\section{Free-molecular heat conduction between coaxial surfaces}

\subsection{Premises and conventions}

A long cylinder of radius $r_1$ and temperature $T_1$ lies on the axis of a tube of inner radius $r_2>r_1$ and temperature $T_2$. Equal lengths of the two surfaces have areas $A_1$ and $A_2$, so that
\begin{equation}
\rho\equiv\frac{A_1}{A_2}=\frac{r_1}{r_2}.
\label{eq:rho}
\end{equation}
The heat flux $q$ is the net energy that the gas carries away from the inner surface, per unit area of that surface and unit time. It is positive when the inner surface loses heat. The molecular mass is $m$, Boltzmann's constant is $k$, and $\gamma=c_p/c_v$ is the heat-capacity ratio of the gas. The derivation rests on the following premises.

\begin{enumerate}
\item Molecules cross the gap without colliding with one another. The state is steady, and neither surface gains or loses molecules on balance. End effects are left out, and each surface has a uniform temperature.
\item Re-emission is diffuse. If a surface emits $J$ molecules per unit area and time, the part sent into the solid angle $d\Omega$ at angle $\theta$ to the normal is $J\cos\theta\,d\Omega/\pi$. The mean energy of an emitted molecule does not depend on its direction.
\item Surface $i$ has a constant accommodation coefficient $\alpha_i$, with $0<\alpha_i\le1$, for the total energy, translational and internal. Let $\varepsilon_i^-$ and $\varepsilon_i^+$ be the mean energies of a molecule arriving at and leaving surface $i$. Let $E(T)$ be the mean energy of a molecule in the stream that crosses a plane from one side in an equilibrium gas at temperature $T$. Then
\begin{equation}
\varepsilon_i^+=(1-\alpha_i)\,\varepsilon_i^-+\alpha_i E(T_i),\qquad i=1,2.
\label{eq:acc}
\end{equation}
\item The gas is ideal and classical in its translation, and $\gamma$ is constant between $T_1$ and $T_2$.
\item The temperature difference is small: $|T_1-T_2|\ll T$. Here $T$ is a reference temperature that differs from $T_1$ and $T_2$ by at most $|T_1-T_2|$. The pressure $p$ is that of the same gas filling when both surfaces are at $T$. The molecular flux is a differentiable function of the two surface temperatures.
\end{enumerate}

\subsection{Energy carried by a one-sided stream}

In an equilibrium gas of number density $n=p/(kT)$, the velocity component $v$ along a chosen normal has a Maxwell distribution. The number of molecules crossing unit area from one side in unit time is therefore
\begin{equation}
J_0=n\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/(2kT)}\,dv
=n\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}}.
\label{eq:J0}
\end{equation}
Molecules in this stream are weighted by $v$. With $w=mv^2/(2kT)$, and hence $v\,dv=(kT/m)\,dw$, their mean energy of motion along the normal is
\begin{equation}
\frac{\displaystyle\int_0^\infty \tfrac12mv^2\,v\,e^{-mv^2/(2kT)}\,dv}
{\displaystyle\int_0^\infty v\,e^{-mv^2/(2kT)}\,dv}
=kT\,\frac{\displaystyle\int_0^\infty w\,e^{-w}\,dw}{\displaystyle\int_0^\infty e^{-w}\,dw}=kT.
\label{eq:normal}
\end{equation}
The two tangential components are statistically independent of $v$, so the weighting leaves their mean energies at $kT/2$ each. The mean translational energy in the stream is thus $2kT$.

The internal energy is also independent of $v$ in equilibrium. For an ideal gas $c_p-c_v=k$ per molecule, which gives $c_v=k/(\gamma-1)$. Translation contributes $3k/2$ to $c_v$, and the internal motion contributes the remainder. Up to a constant $u_0$ that does not depend on temperature,
\begin{equation}
E(T)=u_0+\left[2+\frac{1}{\gamma-1}-\frac32\right]kT
=u_0+\frac{\gamma+1}{2(\gamma-1)}\,kT .
\label{eq:E}
\end{equation}
The constant cancels in the difference
\begin{equation}
E(T_1)-E(T_2)=\frac{\gamma+1}{2(\gamma-1)}\,k\,(T_1-T_2).
\label{eq:dE}
\end{equation}

\subsection{Exchange of molecules between the surfaces}

The inner cylinder is convex, so every molecule that leaves it reaches the tube. A molecule that leaves the tube may reach the inner cylinder or return to the tube. To find the two fractions, describe its direction by the elevation $\beta$ out of the cross-sectional plane and by the angle $\phi$, within that plane, between the projected direction and the inward normal. Then
\begin{equation}
\cos\theta=\cos\beta\cos\phi,\qquad d\Omega=\cos\beta\,d\beta\,d\phi .
\label{eq:angles}
\end{equation}
The projected path passes the axis at the distance $r_2|\sin\phi|$. The molecule hits the inner cylinder if this distance is less than $r_1$, that is, if $|\phi|<\phi_0=\arcsin(r_1/r_2)$. By the cosine law, the fraction that does so is
\begin{equation}
\frac1\pi\int_{-\phi_0}^{\phi_0}\!\cos\phi\,d\phi\int_{-\pi/2}^{\pi/2}\!\cos^2\!\beta\,d\beta
=\frac1\pi\,(2\sin\phi_0)\,\frac{\pi}{2}=\frac{r_1}{r_2}=\rho .
\label{eq:view}
\end{equation}
The fraction $1-\rho$ returns to the tube.

Let $J_1$ and $J_2$ be the emitted fluxes. By symmetry they are uniform over their surfaces. The inner surface receives $\rho A_2J_2=A_1J_2$ molecules per unit time and emits $A_1J_1$. Since it gains none on balance,
\begin{equation}
J_1=J_2\equiv J .
\label{eq:J}
\end{equation}
The tube then receives $A_1J+(1-\rho)A_2J=A_2J$ molecules per unit time, which equals its emission. Its balance is satisfied as well.

\subsection{Energy balance with incomplete accommodation}

All molecules arriving at the inner surface come from the tube. Those arriving at the tube are a mixture, with the fraction $\rho$ coming from the inner surface. Because the mean energies do not depend on direction,
\begin{equation}
\varepsilon_1^-=\varepsilon_2^+,\qquad
\varepsilon_2^-=\rho\,\varepsilon_1^++(1-\rho)\,\varepsilon_2^+
=\varepsilon_2^++\rho\Delta,\qquad
\Delta\equiv\varepsilon_1^+-\varepsilon_2^+ .
\label{eq:mix}
\end{equation}
The net energy flux from the inner surface is
\begin{equation}
q=J(\varepsilon_1^+-\varepsilon_1^-)=J\Delta .
\label{eq:qD}
\end{equation}
It remains to find $\Delta$. For $i=1$, Eq.~(\ref{eq:acc}) with $\varepsilon_1^-=\varepsilon_2^+$ gives
\begin{equation}
\Delta=\alpha_1\left[E(T_1)-\varepsilon_2^+\right].
\label{eq:inner}
\end{equation}
For $i=2$ it gives
\begin{equation}
\varepsilon_2^+=(1-\alpha_2)(\varepsilon_2^++\rho\Delta)+\alpha_2E(T_2).
\label{eq:outer}
\end{equation}
Moving $(1-\alpha_2)\varepsilon_2^+$ to the left and dividing by $\alpha_2$ yields
\begin{equation}
\varepsilon_2^+=E(T_2)+\rho\left(\frac1{\alpha_2}-1\right)\Delta .
\label{eq:e2}
\end{equation}
Insert this into Eq.~(\ref{eq:inner}), divide by $\alpha_1$, and collect the terms in $\Delta$:
\begin{equation}
\left[\frac1{\alpha_1}+\rho\left(\frac1{\alpha_2}-1\right)\right]\Delta
=E(T_1)-E(T_2).
\label{eq:collect}
\end{equation}
The bracket defines the inverse of an effective accommodation coefficient $\alpha_e$:
\begin{equation}
\frac1{\alpha_e}=\frac1{\alpha_1}+\frac{A_1}{A_2}\left(\frac1{\alpha_2}-1\right),
\qquad \Delta=\alpha_e\left[E(T_1)-E(T_2)\right].
\label{eq:ae}
\end{equation}
The tube receives the net power $A_2J(\varepsilon_2^--\varepsilon_2^+)=A_2J\rho\Delta=A_1q$, equal to the power lost by the inner surface, as energy conservation requires.

\subsection{Heat flux for a small temperature difference}

Equations (\ref{eq:dE}), (\ref{eq:qD}) and (\ref{eq:ae}) combine to
\begin{equation}
q=\alpha_e\,\frac{\gamma+1}{2(\gamma-1)}\,kJ\,(T_1-T_2).
\label{eq:qJ}
\end{equation}
When both surfaces are at $T$, the gas is in equilibrium and $J=J_0$. Since $J$ is differentiable in the surface temperatures, it departs from $J_0$ by a term of first order in the small temperature differences. Multiplied by $T_1-T_2$, that term contributes to $q$ in second order. To first order, $J$ is therefore replaced by $J_0$ from Eq.~(\ref{eq:J0}). With $k/\sqrt{2\pi mkT}=\sqrt{k/(2\pi mT)}$, the result is
\begin{equation}
q=\alpha_e\,\frac{\gamma+1}{2(\gamma-1)}\;p\,
\sqrt{\frac{k}{2\pi mT}}\;(T_1-T_2).
\label{eq:result}
\end{equation}

The flux is proportional to the pressure, and the radii enter through $\alpha_e$. For $\rho\to0$, a thin wire in a wide tube, $\alpha_e\to\alpha_1$, and the accommodation coefficient of the tube drops out. For $\rho\to1$, a gap that is narrow compared with the radii, $1/\alpha_e\to1/\alpha_1+1/\alpha_2-1$. This limit is symmetric in the two surfaces.

\subsection{Illustration: a platinum Pirani wire in hydrogen}

Consider a model Pirani gauge with a platinum wire of radius 0.025 mm on the axis of a tube of inner radius 10 mm. The wire is at 310 K and the tube at 300 K. The gas is hydrogen with $m=$ 2.016 amu, at a pressure of 0.05 Pa referred to $T=T_2$. The model assumes $\gamma=$ 1.4, the value for a classical rigid rotor with two rotational degrees of freedom. It further assumes $\alpha_1=$ 0.3 for the wire and $\alpha_2=$ 0.8 for the tube.

The premise of collisionless flight is tested with hard spheres of an assumed diameter $d=$ 0.3 nm. Their equilibrium mean free path is
\begin{equation}
\lambda=\frac{kT}{\sqrt2\,\pi d^2p},
\label{eq:mfp}
\end{equation}
which comes to 207 mm, more than ten times the tube radius. The relative temperature difference $(T_1-T_2)/T$ is 0.033.

The radii have the ratio $r_2/r_1=$ 400, and Eq.~(\ref{eq:ae}) gives $\alpha_e=$ 0.29994. This is below $\alpha_1$ by less than one thousandth of $\alpha_1$, so the wire's own accommodation coefficient governs the heat loss in this model. The energy factor $(\gamma+1)/[2(\gamma-1)]$ equals 3. Equation~(\ref{eq:result}) then yields a heat flux of 0.666 W/m$^2$ at the wire surface. Multiplication by the circumference $2\pi r_1$ gives a gas-conducted heat loss of 0.105 mW per metre of wire.

The plot below shows $\alpha_e$ from Eq.~(\ref{eq:ae}) against the radius ratio $\rho$ for three values of $\alpha_2$, with $\alpha_1=$ 0.3 held fixed; the vertical line marks the model gauge. At the gauge's ratio all three curves lie close to $\alpha_1$. They separate as the gap becomes narrow compared with the radii, and $\alpha_e$ then falls furthest for the tube with the poorest accommodation.

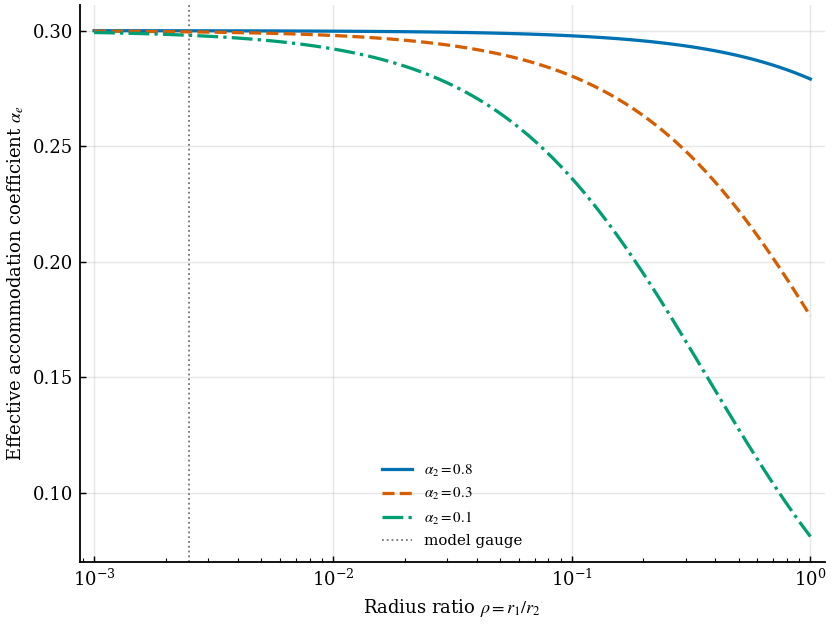

